# Negative differential resistance of a p-i-n avalanche diode with a uniform starting field

**Problem.** A reverse-biased p-i-n diode carries an avalanche current density $J$ through an intrinsic layer of width $W$. Electrons and holes have the same ionisation rate $\alpha(E)$ and the same saturated velocity $v$. Find the leading change of the breakdown voltage caused by the mobile charge, and the differential resistance that follows from it.

## Premises and conventions

1. The problem is one-dimensional and steady. The layer extends from $x=0$ at the n$^+$ contact to $x=W$ at the p$^+$ contact. The field $E(x)>0$ points along $+x$.
2. The layer has constant permittivity $\varepsilon$ and no fixed charge.
3. Holes drift with velocity $+v$ and electrons with velocity $-v$ throughout the layer. Diffusion and recombination are left out.
4. Each carrier creates $\alpha(E)$ electron-hole pairs per unit path. The function $\alpha$ depends on the local field, is three times continuously differentiable, and has $\alpha'>0$ in the range of fields considered.
5. No holes enter from the n$^+$ contact, and no electrons enter from the p$^+$ contact.
6. The temperature is constant. The voltage $V$ is that across the intrinsic layer, $V=\int_0^W E\,dx$.

Primes on $\alpha$ denote derivatives with respect to the field. The reference field $E_0$ is defined by

$$\alpha(E_0)\,W=1,\qquad V_0=E_0W .$$

Unless another argument is shown, $\alpha'$ and $\alpha''$ are taken at $E_0$. The expansion is for $J\to0$ at fixed $W$, $v$, $\varepsilon$ and $\alpha(E)$. The symbol $O(\cdot)$ refers to this limit.

## Step 1. Carrier currents and the breakdown condition

Let $p$ and $n$ be the hole and electron densities, and $q$ the elementary charge. Both carriers carry conventional current along $+x$:

$$J_p=qpv,\qquad J_n=qnv,\qquad J=J_p+J_n .$$

The pair generation rate per unit volume is $\alpha v(n+p)=\alpha J/q$. The hole flux is $+pv$ and the electron flux is $-nv$, so the steady continuity equations give

$$\frac{dJ_p}{dx}=\alpha(E)J,\qquad \frac{dJ_n}{dx}=-\alpha(E)J .$$

Their sum shows that $J$ does not depend on $x$. The contact conditions are $J_p(0)=0$ and $J_n(W)=0$; the second means $J_p(W)=J$. Integration of the hole equation over the layer, followed by division by $J>0$, yields

$$\int_0^W\alpha\bigl(E(x)\bigr)\,dx=1. \tag{1}$$

The current enters this condition through the shape of $E(x)$.

## Step 2. Field equation

Gauss's law with the charge density $q(p-n)$ reads

$$\frac{dE}{dx}=\frac{q(p-n)}{\varepsilon}=\frac{J_p-J_n}{\varepsilon v}
=\lambda\left(\frac{2J_p}{J}-1\right),\qquad
\lambda=\frac{J}{\varepsilon v}. \tag{2}$$

The quantity $\lambda$ is a field gradient and is proportional to $J$. It serves as the expansion parameter.

Because $\alpha\ge0$, the hole current rises from $0$ to $J$ without leaving that interval. Equation (2) then gives the bound

$$\left|\frac{dE}{dx}\right|\le\lambda .$$

The field must equal $E_0$ somewhere. If it were above $E_0$ everywhere, the increasing function $\alpha$ would make the integral in (1) larger than 1. If it were below $E_0$ everywhere, the integral would be smaller than 1. By continuity there is a point $x_1$ with $E(x_1)=E_0$. Writing $E(x)=E_0+e(x)$, we obtain

$$|e(x)|\le\lambda|x-x_1|\le\lambda W. \tag{3}$$

The deviation $e$ is therefore of order $\lambda$ throughout the layer, which justifies a Taylor expansion of $\alpha$ about $E_0$.

## Step 3. Field profile to first order

By (3), $\alpha(E)=1/W+O(\lambda)$. Integration of the hole equation from $0$ to $x$ gives

$$\frac{J_p(x)}{J}=\frac{x}{W}+O(\lambda).$$

Inserted in (2), this yields

$$\frac{dE}{dx}=\lambda\left(\frac{2x}{W}-1\right)+O(\lambda^2),$$

and a further integration gives

$$e(x)=C+\lambda\left(\frac{x^2}{W}-x\right)+O(\lambda^2).$$

The constant $C$ follows from the breakdown condition. Subtracting $\int_0^W\alpha(E_0)\,dx=1$ from (1) and expanding to first order gives

$$0=\alpha'\int_0^W e\,dx+O(\lambda^2).$$

Since $\alpha'>0$, the integral of $e$ has no term linear in $\lambda$. Using

$$\int_0^W\left(\frac{x^2}{W}-x\right)dx=\frac{W^2}{3}-\frac{W^2}{2}=-\frac{W^2}{6},$$

we find $C=\lambda W/6+O(\lambda^2)$. With $u=x/W$ the profile is

$$e(x)=\lambda W\,\varphi(u)+O(\lambda^2),\qquad
\varphi(u)=u^2-u+\frac16. \tag{4}$$

At both edges $\varphi=1/6$, and at the centre $\varphi=-1/12$. Electrons dominate near the n$^+$ contact and make the field fall with $x$. Holes dominate near the p$^+$ contact and make it rise again. The field is thus raised at the edges and lowered in the middle, with no first-order change of voltage.

## Step 4. Voltage to second order

The voltage shift is, by definition,

$$\Delta V=V-V_0=\int_0^W e\,dx .$$

The second-order expansion of (1) reads

$$0=\alpha'\int_0^W e\,dx+\frac{\alpha''}{2}\int_0^W e^2\,dx+O(\lambda^3). \tag{5}$$

The first integral is the full $\Delta V$, including every second-order correction to the profile. Such corrections therefore need not be found separately. In the second integral, the first-order profile (4) suffices, because its error changes $e^2$ by $O(\lambda^3)$.

The square of $\varphi$ is

$$\varphi^2=u^4-2u^3+\frac43u^2-\frac13u+\frac1{36},$$

and hence

$$\int_0^1\varphi^2\,du=\frac15-\frac12+\frac49-\frac16+\frac1{36}
=\frac{36-90+80-30+5}{180}=\frac1{180}.$$

With $dx=W\,du$ this gives

$$\int_0^W e^2\,dx=\frac{\lambda^2W^3}{180}+O(\lambda^3).$$

Solving (5) for the voltage shift and inserting $\lambda=J/(\varepsilon v)$, we obtain

$$\boxed{\;\Delta V=-\frac{\alpha''(E_0)}{\alpha'(E_0)}\,
\frac{J^2W^3}{360\,\varepsilon^2v^2}+O(J^3)\;} \tag{6}$$

## Step 5. Differential resistance and its sign

The slope of the quadratic law in (6), referred to unit area, is

$$r_A=\frac{d\,\Delta V}{dJ}
=-\frac{\alpha''}{\alpha'}\,\frac{JW^3}{180\,\varepsilon^2v^2}
=\frac{2\,\Delta V}{J}. \tag{7}$$

For a diode of area $A$ the current is $I=JA$, and the differential resistance is $r=r_A/A$. It is negative when $\alpha''(E_0)>0$, and its magnitude grows in proportion to $J$.

The sign has a direct explanation. When $\alpha(E)$ is convex, the ionisation gained at the raised edges exceeds the ionisation lost in the lowered middle, at equal mean field. The mean field must then fall to keep the integral in (1) equal to 1.

This argument also gives a statement without expansion in $J$. If $\alpha$ is convex over all fields in the layer, Jensen's inequality and (1) give

$$\alpha\!\left(\frac VW\right)\le\frac1W\int_0^W\alpha(E)\,dx=\frac1W=\alpha(E_0).$$

Because $\alpha$ increases with field, $V\le V_0$ follows.

## Step 6. Check with a solution in closed form

Take the ionisation law

$$\alpha(E)=\frac1W\exp\left(\frac{E-E_0}{E_s}\right),$$

where $E_s$ is a constant field scale. It satisfies $\alpha(E_0)W=1$ and has $\alpha''/\alpha'=1/E_s$. Define

$$s(u)=\frac{E-E_0}{E_s},\qquad \kappa=\frac{JW}{\varepsilon vE_s}.$$

Differentiating (2) and using $dJ_p/dx=\alpha J$ gives the boundary-value problem

$$\frac{d^2s}{du^2}=2\kappa e^s,\qquad
\left.\frac{ds}{du}\right|_{0}=-\kappa,\qquad
\left.\frac{ds}{du}\right|_{1}=\kappa .$$

The slope changes sign, so $s$ has a minimum inside the layer. Let its value be $s_m$ and its position $u_0$. The solution with these starting values is

$$s=s_m-2\ln\cos[\theta(u-u_0)],\qquad \theta^2=\kappa e^{s_m}.$$

Indeed, its second derivative is $2\theta^2/\cos^2[\theta(u-u_0)]=2\kappa e^s$. Its slope $2\theta\tan[\theta(u-u_0)]$ is odd about $u_0$ and increasing. The opposite slopes at the edges therefore require $u_0=1/2$, and the edge value gives

$$\kappa=2\theta\tan\frac\theta2,\qquad 0<\theta<\pi. \tag{8}$$

The right-hand side increases from zero without bound on this interval, so each $\kappa>0$ fixes one $\theta$. Integration of $s$ over the layer gives the voltage shift for any $J>0$ in this model:

$$\frac{\Delta V}{E_sW}=\ln\frac{\theta^2}{\kappa}
-2\int_0^1\ln\cos\left[\theta\left(u-\frac12\right)\right]du. \tag{9}$$

For small $\theta$, the two parts are expanded separately. From $\tan z=z+z^3/3+2z^5/15+O(z^7)$ with $z=\theta/2$,

$$\ln\frac{\theta^2}{\kappa}
=-\ln\frac{\tan(\theta/2)}{\theta/2}
=-\frac{\theta^2}{12}-\frac{7\theta^4}{1440}+O(\theta^6).$$

From $-2\ln\cos z=z^2+z^4/6+O(z^6)$, and the averages $1/12$ and $1/80$ of $(u-1/2)^2$ and $(u-1/2)^4$,

$$-2\int_0^1\ln\cos\left[\theta\left(u-\frac12\right)\right]du
=\frac{\theta^2}{12}+\frac{\theta^4}{480}+O(\theta^6).$$

The quadratic terms cancel. The quartic terms add to

$$\left(-\frac7{1440}+\frac3{1440}\right)\theta^4=-\frac{\theta^4}{360}.$$

Since (8) gives $\kappa=\theta^2+O(\theta^4)$, the result is

$$\frac{\Delta V}{E_sW}=-\frac{\kappa^2}{360}+O(\kappa^3).$$

Substitution of $\kappa$ reproduces (6) with $\alpha''/\alpha'=1/E_s$.

## Numerical illustration: a model gallium arsenide p-i-n diode

The given intrinsic width is 1000 nm, the junction area is 10⁻⁵ cm², and the current density is 10⁴ A/cm². The current is therefore 0.100 A.

The model uses an assumed relative permittivity of 13 and an assumed common saturated velocity of 10⁷ cm/s. The ionisation law is the exponential one of Step 6, with an assumed breakdown field $E_0$ of 4 × 10⁵ V/cm and an assumed field scale $E_s$ of 6 × 10⁴ V/cm. The results below belong to this model.

**Reference voltage.** Without mobile charge, $V_0=E_0W$ is 40 V.

**Field distortion.** The field scale $\lambda W=JW/(\varepsilon v)$ is 8.69 × 10⁴ V/cm, and $\kappa$ is 1.45. By (4), the first-order field is 4.145 × 10⁵ V/cm at the edges and 3.928 × 10⁵ V/cm at the centre.

**Voltage shift.** Equation (6), with $\alpha''/\alpha'=1/E_s$, gives

$\Delta V$ = −0.0349 V.

For comparison, (8) gives $\theta$ = 1.14, and (9) then gives a shift of −0.0312 V. At this current density the magnitude of the leading-order shift exceeds that of the closed solution by 12 percent.

The quadratic law (6) and the closed solution (9) nearly coincide at low current density and separate as $J$ grows, with the quadratic law giving the larger voltage drop. Both shifts are plotted against $J$ for the exponential ionisation law, with the width held at 1000 nm, the relative permittivity at 13, the saturated velocity at 10⁷ cm/s and the field scale $E_s$ at 6 × 10⁴ V/cm.

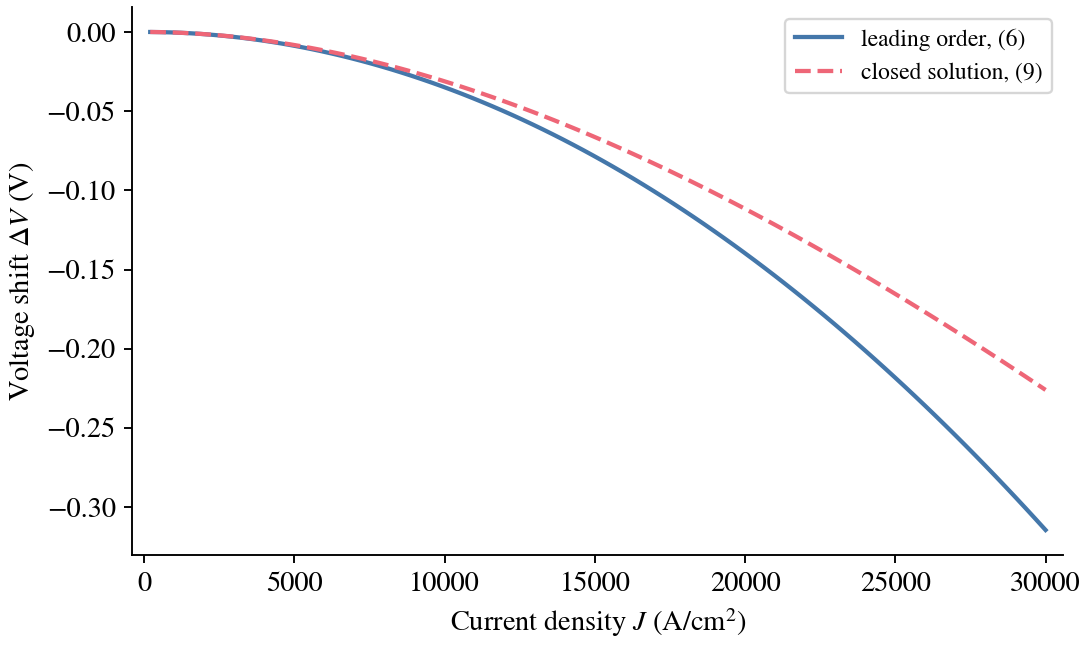

**Differential resistance.** Equation (7) gives $r_A$ = −6.99 × 10⁻⁶ Ω cm². Division by the area gives

$r$ = −0.699 Ω

as the slope of the quadratic law at the stated current. The negative sign follows from the convex ionisation law.